# Time-dependent Görling–Levy perturbation theory

## Statement

With $\hbar=1$, kinetic energy $\hat T$ and pair interaction $\hat W$, consider

$$\hat H_\lambda(t)=\hat T+\lambda\hat W+\int v_\lambda(\mathbf r,t)\,\hat n(\mathbf r)\,d^3r .$$

The local, spin-independent potential $v_\lambda$ is chosen so that the density $n(\mathbf r,t)$ is the same for every coupling constant $\lambda$. At $\lambda=1$ it is the external potential $v$, and at $\lambda=0$ the Kohn–Sham (KS) potential $v_s$.

**Result.** The expansion

$$v_\lambda=v_s-\lambda\,(v_H+v_x)-\lambda^2v_{c2}-\dots \tag{1}$$

is fixed, order by order, by the condition of zero density change. Here $v_H$ is the Hartree potential. The first order is the exchange-only time-dependent optimized effective potential (TDOEP) equation for $v_x$. The second order determines the correlation potential $v_{c2}$ from the double excitations generated by $\hat W$, the single excitations generated by $\Sigma_x-v_x$, and their cross terms, where $\Sigma_x$ is the Fock exchange operator.

**Premises.**

1. For $t\le0$ the potentials are static and the system is in the nondegenerate ground state of $\hat H_\lambda$. At $\lambda=0$ this state is a determinant $\Phi$. Afterwards the potentials are piecewise continuous in time.
2. The potential $v_\lambda$ exists, and both it and the state have power series in $\lambda$.
3. The KS density response vanishes for no potential change other than a function of time alone. Potentials are defined up to such a function.

**Notation.** The spin-orbitals $\varphi_p(t)$ form a complete orthonormal set. They start at $t=0$ as KS eigenfunctions with energies $\varepsilon_p$, and all of them evolve under $\hat T+v_s(t)$. Indices $i,j,k$ denote occupied orbitals, $a,b,c$ empty ones and $p,q$ either kind. Further,

$$\rho_{pq}(\mathbf r,t)=\sum_{\rm spin}\varphi_p^*\varphi_q,\qquad u_{pq}=\langle\varphi_p|u|\varphi_q\rangle,$$

$$\langle pq\|p'q'\rangle=\langle pq|p'q'\rangle-\langle pq|q'p'\rangle ,$$

where in the interaction integral $\langle pq|p'q'\rangle$ the orbitals $p,p'$ belong to the first electron. On a lattice, space integrals become sums over sites.

## Problem 1. One linear equation per order

Write $v_\lambda=v_s-\sum_{\ell\ge1}\lambda^\ell u_\ell$. For an excited determinant $\Phi_L$ with initial excitation energy $\Delta_L$, define

$$\mathcal I_L[g](t)=-\frac{g(0^-)}{\Delta_L}-i\int_0^t g(t')\,dt' . \tag{2}$$

Show that each $u_\ell$ obeys

$$\chi_su_\ell=N_\ell,\qquad (\chi_su)(\mathbf r,t)=2\,\mathrm{Re}\sum_{ia}\rho_{ia}\,\mathcal I_{ia}[u_{ai}], \tag{3}$$

where $N_\ell$ is determined by the orbitals and by $u_1,\dots,u_{\ell-1}$.

**Solution.** Expand the state in determinants of the moving orbitals, and divide by the coefficient of $\Phi(t)$:

$$\tilde\Psi=\Phi+\sum_LC_L\Phi_L .$$

Each determinant solves the KS Schrödinger equation. The coefficients are therefore driven by $\hat H'=\hat H_\lambda-\hat H_0$:

$$i\dot C_L=g_L,\qquad g_L=\langle\Phi_L|\hat H'|\tilde\Psi\rangle-C_L\langle\Phi|\hat H'|\tilde\Psi\rangle .$$

For $t\le0$ the eigenvalue equation reads $\Delta_LC_L+g_L=0$. The state is continuous at $t=0$, so $C_L=\mathcal I_L[g_L]$.

Both $\hat H'$ and $C_L$ begin at first order. Hence $g_L$ at order $\ell$ contains coefficients of lower order, and $u_\ell$ enters it through its action on $\Phi$. Being a one-body operator, $u_\ell$ supplies the source $-(u_\ell)_{ai}$ to the single excitation $\Phi_i^a$.

Since $\langle\Phi|\hat n|\Phi_i^a\rangle=\rho_{ia}$, the density change at order $\ell$ is $-\chi_su_\ell+N_\ell$, where $N_\ell$ is that change computed with $u_\ell$ omitted. Setting it to zero gives (3), and premise 3 makes the solution unique. The operator $\chi_s$ is the KS density response, including that of the initial state.

If the series converges at $\lambda=1$, then $\sum_\ell u_\ell=v_s-v$ is the Hartree-exchange-correlation potential. The definitions $u_1=v_H+v_x$ and $u_2=v_{c2}$ give (1).

## Problem 2. First order: the TDOEP equation

Let $(v_H)_{pq}=\sum_j\langle pj|qj\rangle$, $(\Sigma_x)_{pq}=-\sum_j\langle pj|jq\rangle$ and $F=\Sigma_x-v_x$. Show that

$$\mathrm{Re}\sum_{ia}\rho_{ia}(\mathbf r,t)\left[\frac{F_{ai}(0^-)}{\varepsilon_a-\varepsilon_i}+i\int_0^tF_{ai}(t')\,dt'\right]=0 . \tag{4}$$

Solve this equation for two electrons of opposite spin in one spatial orbital.

**Solution.** The first-order part of $\hat H'$ is $\hat W-\hat v_H-\hat v_x$. Apply Wick's theorem with $\Phi(t)$ as the vacuum, and mark normal order by the subscript $N$. The single contractions of $\hat W$ give $v_H+\Sigma_x$, so

$$\hat W-\hat v_H-\hat v_x=E_1(t)+\hat F_N+\hat W_N .$$

The number $E_1$ cancels between the two terms of $g_L$. Acting on $\Phi$, $\hat F_N$ creates single excitations and $\hat W_N$ double excitations. The first-order state is

$$\Psi_1=\sum_{ia}s_i^a\Phi_i^a+\frac14\sum_{ijab}d_{ij}^{ab}\Phi_{ij}^{ab},$$

$$s_i^a=\mathcal I_{ia}[F_{ai}],\qquad d_{ij}^{ab}=\mathcal I_{ijab}\big[\langle ab\|ij\rangle\big]. \tag{5}$$

The density operator does not connect $\Phi$ to a double excitation. The first-order density change is thus $2\,\mathrm{Re}\sum_{ia}\rho_{ia}s_i^a$, and its vanishing is (4). This is the exchange-only TDOEP equation: the local potential $v_x$ must produce the same linear density response as the nonlocal $\Sigma_x$.

For two electrons in one spatial orbital, $\Sigma_x\varphi_i=-\tfrac12v_H\varphi_i$. The choice $v_x=-\tfrac12v_H$ then makes every $F_{ai}$ zero. It solves (4), and all $s_i^a$ vanish.

## Problem 3. Second order: the correlation potential

Show that

$$\chi_sv_{c2}=2\,\mathrm{Re}\sum_{ia}\rho_{ia}\,\mathcal I_{ia}[G_i^a]+Q, \tag{6}$$

with

$$\begin{aligned}G_i^a={}&\sum_bF_{ab}s_i^b-\sum_jF_{ji}s_j^a+\sum_{jb}\langle aj\|ib\rangle s_j^b+\sum_{jb}F_{jb}d_{ij}^{ab}\\&+\frac12\sum_{jbc}\langle aj\|bc\rangle d_{ij}^{bc}-\frac12\sum_{jkb}\langle jk\|ib\rangle d_{jk}^{ab},\end{aligned}$$

$$\begin{aligned}Q={}&\sum_{ab}\rho_{ab}\Big[\sum_is_i^{a*}s_i^b+\frac12\sum_{ijc}d_{ij}^{ac*}d_{ij}^{bc}\Big]\\&-\sum_{ij}\rho_{ji}\Big[\sum_as_i^{a*}s_j^a+\frac12\sum_{kab}d_{ik}^{ab*}d_{jk}^{ab}\Big]\\&+2\,\mathrm{Re}\sum_{ijab}\rho_{jb}\,s_i^{a*}d_{ij}^{ab}.\end{aligned}$$

**Solution.** The density change is $\langle\tilde\Psi|\hat n_N|\tilde\Psi\rangle/\langle\tilde\Psi|\tilde\Psi\rangle$, so the numerator must vanish. Let $\eta_i^a$ be the second-order coefficient of $\Phi_i^a$. Higher excitations in the second-order state are not connected to $\Phi$ by $\hat n_N$, and the condition is

$$2\,\mathrm{Re}\sum_{ia}\rho_{ia}\eta_i^a+\langle\Psi_1|\hat n_N|\Psi_1\rangle=0 . \tag{7}$$

By the Slater–Condon rules the second term is $Q$. Its three lines are the density of the excited electrons, the density of the holes, and the interference of singles with doubles.

Once $E_1$ is removed, $\langle\Phi|\hat H'|\tilde\Psi\rangle$ is of second order. The last term of $g_L$ is then of third order, and

$$\eta_i^a=\mathcal I_{ia}\big[G_i^a-(v_{c2})_{ai}\big],\qquad G_i^a=\langle\Phi_i^a|\hat F_N+\hat W_N|\Psi_1\rangle .$$

Between two singles, $\hat F_N$ scatters the electron or the hole, and $\hat W_N$ scatters the pair. These are the first three terms of $G_i^a$. From a double to a single, $\hat F_N$ removes one electron–hole pair, while $\hat W_N$ removes one pair and scatters the remaining electron or hole. These are the last three terms. Inserting $\eta_i^a$ into (7) gives (6).

## Problem 4. The Hubbard dimer at fixed density

Two electrons in a spin singlet occupy two sites with on-site repulsion $\lambda U$ and site energies $\pm v_\lambda/2$. The hopping amplitude is written $J>0$, so that $t$ remains the time, and $\Omega=2J$. Each potential now stands for its value on site 1 minus its value on site 2. The density variable is $z=(n_1-n_2)/2$. Define

$$y=-\dot z/\Omega,\qquad x=\sqrt{1-y^2-z^2},$$

and take densities for which $x>0$ at all times considered. Show that

$$v_s=-\frac{\ddot z+\Omega^2z}{\Omega x},\qquad v_H+v_x=Uz, \tag{8}$$

and find a relation between $v_\lambda$ and $v_s$.

**Solution.** Describe the site of each electron by Pauli matrices, with $\sigma_z=+1$ on site 1, and put $\mathbf S=(\boldsymbol\sigma^{(1)}+\boldsymbol\sigma^{(2)})/2$. The spatial state is symmetric, so $\mathbf S$ acts as a spin 1. The operator $S_z^2$ equals one for a doubly occupied site and zero otherwise. Therefore

$$\hat H_\lambda=-\Omega S_x+v_\lambda S_z+\lambda US_z^2,\qquad z=\langle S_z\rangle .$$

The coupling enters as the product $\lambda U$, so order $\ell$ is proportional to $U^\ell$ and (1) is an expansion in $U/J$.

Put $X=\langle S_x\rangle$ and $K=\langle S_xS_z+S_zS_x\rangle$. The Heisenberg equations give

$$\dot z=-\Omega\langle S_y\rangle,\qquad \frac{d\langle S_y\rangle}{dt}=\Omega z+v_\lambda X+\lambda UK .$$

The first shows that $\langle S_y\rangle=y$ for every $\lambda$. The second then shows that $v_\lambda X+\lambda UK$ is independent of $\lambda$.

At $\lambda=0$ both electrons occupy one orbital $\varphi$, whose Bloch vector $\mathbf e=\langle\varphi|\boldsymbol\sigma|\varphi\rangle$ has unit length. Its first component is positive in the ground state and stays so by continuity. Hence $\mathbf e=(x,y,z)$, which gives $v_s$ in (8) and the relation

$$v_\lambda X=v_sx-\lambda UK . \tag{9}$$

The Hartree potential is $v_H=U(n_1-n_2)=2Uz$, and Problem 2 gives $v_x=-Uz$.

## Problem 5. The second-order potential of the dimer

Let $\varphi'$ be the empty spatial orbital, $\mu=\langle\varphi'|\sigma_z|\varphi\rangle$ and $\nu=\langle\varphi'|\sigma_x|\varphi\rangle$. Denote initial values by the subscript 0. Show that

$$v_{c2}=\frac{2U}{x}\,\mathrm{Re}\,(d\,\mu^*\nu^*)-\frac{2v_s|d|^2}{x^2}, \tag{10}$$

$$d(t)=d_0-\frac{iU}{2}\int_0^t\mu^2\,dt',\qquad d_0=-\frac{Ux_0^3}{4\Omega}, \tag{11}$$

and that for a static density

$$v_{c2}=\frac{5U^2}{8\Omega}\,z\,(1-z^2)^{3/2}. \tag{12}$$

**Solution.** Initially $v_s=-\Omega z_0/x_0$, and the KS gap is $\Delta=\sqrt{\Omega^2+v_s^2}=\Omega/x_0$. With $z_0=\cos\vartheta$ and $x_0=\sin\vartheta$, choose

$$\varphi(0)=\big(\cos\tfrac\vartheta2,\ \sin\tfrac\vartheta2\big),\qquad\varphi'(0)=\big(\sin\tfrac\vartheta2,\ -\cos\tfrac\vartheta2\big).$$

Then $\mu_0=x_0$ and $\nu_0=-z_0$.

By Problem 2 the first-order singles vanish. There is one double excitation, $D=\varphi'\varphi'$, with energy $2\Delta$. Since $\hat W=\tfrac U2(1+\sigma_z^{(1)}\sigma_z^{(2)})$, its source is $U\mu^2/2$, and (5) gives (11) for its amplitude $d$.

For each spin, Problem 3 gives $G=-Uz\mu^*d$. With $S_z$ as the density operator, $Q=-2z|d|^2$, and (7) becomes

$$\mathrm{Re}\,(\mu^*\eta)=z|d|^2,\qquad\eta=\mathcal I\big[-Uz\mu^*d-\tfrac12v_{c2}\,\mu\big].$$

Relation (9) expresses the same fixed-density condition and yields $v_{c2}$ without inverting this integral equation. It requires $K$ to first order and $X$ to second order.

From $S_xS_z+S_zS_x=\tfrac12(\sigma_x^{(1)}\sigma_z^{(2)}+\sigma_z^{(1)}\sigma_x^{(2)})$ follows

$$K=xz+2\lambda\,\mathrm{Re}\,(d\,\mu^*\nu^*)+O(\lambda^2).$$

The state $D$ has $\langle\mathbf S\rangle=-\mathbf e$ and weight $\lambda^2|d|^2$, so it reduces the component of $\langle\mathbf S\rangle$ along $\mathbf e$ to $1-2\lambda^2|d|^2$. The second-order singles add a vector perpendicular to $\mathbf e$, because $\Phi$ is an eigenstate of $\mathbf e\cdot\mathbf S$. That vector changes the length at fourth order. With $y$ and $z$ fixed,

$$X^2=x^2-4\lambda^2|d|^2+O(\lambda^3). \tag{13}$$

Dividing (9) by $X$ now gives

$$v_\lambda=v_s-\lambda Uz-\lambda^2\left[\frac{2U}{x}\,\mathrm{Re}\,(d\,\mu^*\nu^*)-\frac{2v_s|d|^2}{x^2}\right]+O(\lambda^3).$$

The first order confirms (8), and the second is (10). For a static density the two terms of (10) are $\tfrac12$ and $\tfrac18$ of $U^2z_0x_0^3/\Omega$. Their sum is (12).

## Problem 6. Weak driving: the correlation kernel

Let $z=z_0+\delta z(t)$, with $\delta z=0$ for $t\le0$. Use transforms $\int_0^\infty e^{i\omega t}(\dots)\,dt$ with $\mathrm{Im}\,\omega>0$. Show that to linear order $\delta v_{c2}=f_{c2}(\omega)\,\delta z$, where

$$f_{c2}(\omega)=\frac{U^2}{8\Omega}\left[x_0^3\Big(5-\frac{\omega^2}{\Omega^2}\Big)+3z_0^2x_0\right]-\frac{9U^2z_0^2\,\Delta}{4\Delta^2-\omega^2}. \tag{14}$$

**Solution.** First remove the orbital phases. Completeness of $\varphi$ and $\varphi'$ gives

$$|\mu|^2=1-z^2,\qquad\mu\nu^*=-xz-iy,\qquad\mu^*\langle\varphi'|\sigma_y|\varphi\rangle=-yz-ix .$$

The KS equation gives $\dot\mu=-\Omega\langle\varphi'|\sigma_y|\varphi\rangle$, and so

$$\frac{\dot\mu}{\mu}=\frac{\Omega\,(yz+ix)}{1-z^2}. \tag{15}$$

In terms of $\gamma=d\,\mu^*/\mu$, equations (11) and (10) become

$$i\dot\gamma=\frac{2\Omega x}{1-z^2}\,\gamma+\frac U2(1-z^2),\qquad\gamma(0)=d_0,$$

$$v_{c2}=-2Uz\,\mathrm{Re}\,\gamma+\frac{2Uy}{x}\,\mathrm{Im}\,\gamma-\frac{2v_s|\gamma|^2}{x^2}.$$

This pair expresses $v_{c2}$ through the density and its history.

Now linearize, using $\delta x=-z_0\,\delta z/x_0$. The first equation gives $i\,\delta\dot\gamma=2\Delta\,\delta\gamma-\tfrac32Uz_0\,\delta z$. Hence $P=\mathrm{Re}\,\delta\gamma$ obeys

$$\ddot P+4\Delta^2P=3\Delta Uz_0\,\delta z .$$

In the second equation, $y\,\mathrm{Im}\,\gamma$ is quadratic in the perturbation. Because $v_sd_0/x_0^2=Uz_0/4$ in the ground state, the remaining terms give

$$\delta v_{c2}=-3Uz_0P-2Ud_0\,\delta z-2d_0^2\,\delta\!\left(\frac{v_s}{x^2}\right).$$

The transforms are

$$P=\frac{3\Delta Uz_0}{4\Delta^2-\omega^2}\,\delta z,\qquad\delta\!\left(\frac{v_s}{x^2}\right)=-\left[\frac{\Omega^2-\omega^2}{\Omega x_0^3}+\frac{3\Omega z_0^2}{x_0^5}\right]\delta z .$$

Substitution yields (14). At $\omega=0$ it equals the derivative of (12). For $z_0\ne0$ it has a pole at the KS double-excitation energy $2\Delta$, whereas the first-order kernel is the constant $U$.

## Problem 7. Driving the dimer at finite amplitude

Find, through order $U^2$, the bias $v(t)$ that makes the interacting dimer follow

$$z(t)=z_0\quad(t\le0),\qquad z(t)=z_0\cos\tau\quad(t>0),\qquad\tau=\Omega t .$$

Evaluate it for $U/J=$ 0.2 and $z_0=$ 0.6. Compare $v_{c2}$ with the adiabatic potential $v_{c2}^{\rm ad}$, defined as (12) at the instantaneous density.

**Solution.** For $t\le0$, equations (8) and (12) give $v_s/J=$ −1.50 and $v_{c2}/J=$ 0.00384. The preparing bias $v=v_s-Uz_0-v_{c2}$ is then $v/J=$ -1.6238.

For $t>0$ one has $y=z_0\sin\tau$, $x=x_0$ and $v_s=0$. The KS Hamiltonian commutes with $\sigma_x$, so $\nu=-z_0$. Also $\ddot\mu=-\Omega^2\mu$, with $\mu_0=x_0$ and, from (15), $\dot\mu_0=i\Omega$. Therefore

$$\mu=x_0\cos\tau+i\sin\tau .$$

The integral (11) gives

$$d=\frac U\Omega\left[-\frac{x_0^3}{4}+\frac{x_0}{2}\sin^2\tau+i\left(\frac{z_0^2\tau}{4}-\frac{1+x_0^2}{8}\sin2\tau\right)\right].$$

Equation (10) reduces to $v_{c2}=-(2Uz_0/x_0)\,\mathrm{Re}\,(d\mu^*)$, that is,

$$v_{c2}=\frac{U^2z_0}{2\Omega x_0}\Big[x_0^4\cos\tau+z_0^2\sin^2\tau\cos\tau-z_0^2\,\tau\sin\tau\Big]. \tag{16}$$

The required drive is

$$v(t)=-Uz_0\cos\tau-v_{c2}(t)+O(U^3).$$

| $\tau$ | $z$ | $v_{c2}/J$ | $v_{c2}^{\rm ad}/J$ | $v/J$ |
|---|---|---|---|---|
| $0^+$ | 0.600 | 0.00307 | 0.00384 | -0.1231 |
| 1 | 0.324 | 0.00042 | 0.00343 | -0.0653 |
| 2 | -0.250 | -0.00712 | -0.00283 | 0.0571 |
| 4 | -0.392 | 0.00515 | -0.00382 | 0.0733 |
| 6 | 0.576 | 0.00768 | 0.00393 | -0.1229 |
| 8 | -0.087 | -0.02220 | -0.00108 | 0.0397 |

At $t=0$ the potential $v_{c2}$ drops to $4/5$ of its static value, because the term of (10) containing $v_s$ switches off. At $\tau=4$ it is opposite in sign to the adiabatic potential. Whenever $z$ passes through zero, $v_{c2}^{\rm ad}$ vanishes, while $|v_{c2}|=U^2|z_0|^3\tau/(2\Omega x_0)$ grows from one passage to the next. The second-order potential thus depends on the history of the density.

Compared with $v_{c2}^{\rm ad}$, the potential $v_{c2}$ of (16) starts at a similar size but swings ever more widely, as the plot of both against $\tau$ for $U/J=$ 0.2 and $z_0=$ 0.6 shows. The adiabatic curve repeats with the period $2\pi$ of the density. In $v_{c2}$ the term proportional to $\tau\sin\tau$, a quarter period out of phase with $z$, comes to dominate.

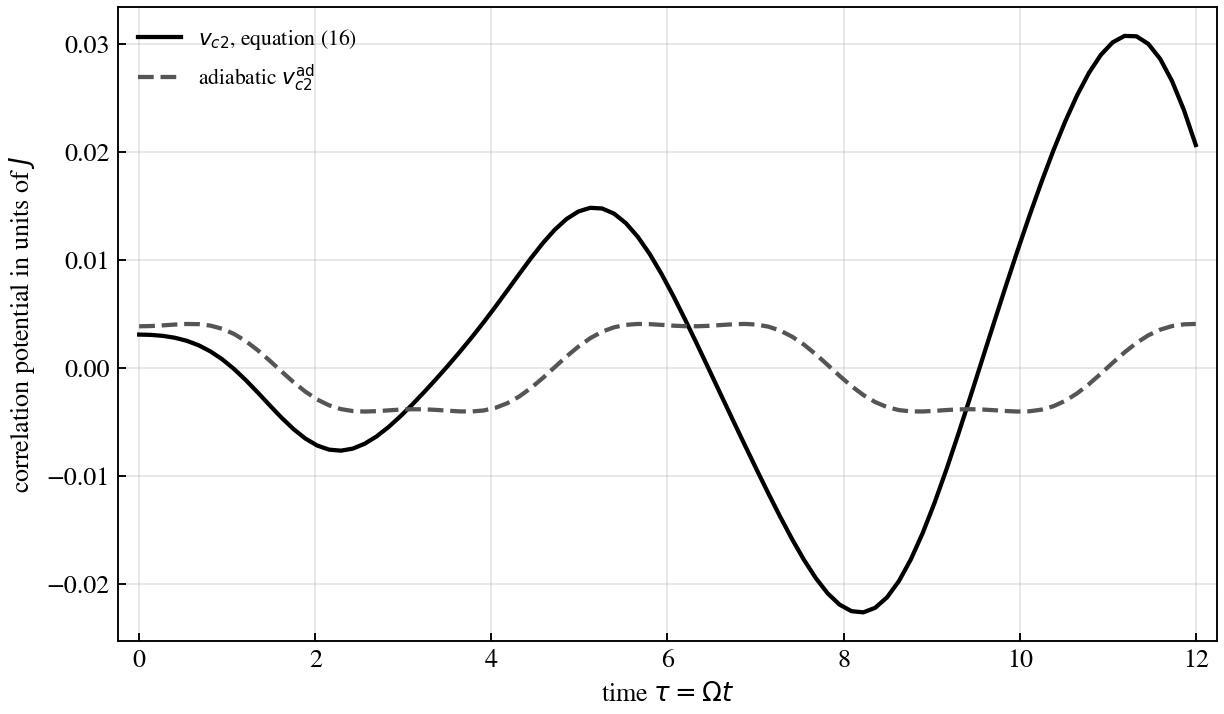

Equation (16) can be checked by direct propagation. Prepare the interacting dimer as above and set $v=0$ for $t>0$. By (9), its correlation potential is $v_c=v_s-Uz=U(K/x-z)$, with all quantities taken from the propagated state. As $U\to0$ its density tends to $z_0\cos\tau$, so $v_c/U^2$ tends to $v_{c2}/U^2$. For $U/J=$ 0.0002 and $\tau=4$, propagation gives $\Omega v_c/U^2=$ 0.2578, and (16) gives 0.2577.

The series is an expansion in $U$ at fixed $t$. Truncated at second order and taken at $\lambda=1$, relation (13) admits a real $X$ as long as $|d|\le x_0/2$. The growing term $Uz_0^2t/4$ of $\mathrm{Im}\,d$ reaches this bound at $t_*=2x_0/(Uz_0^2)$, which here corresponds to $\Omega t_*=$ 44.4. At the last tabulated time $|d|=$ 0.0822, below the bound $x_0/2=$ 0.400.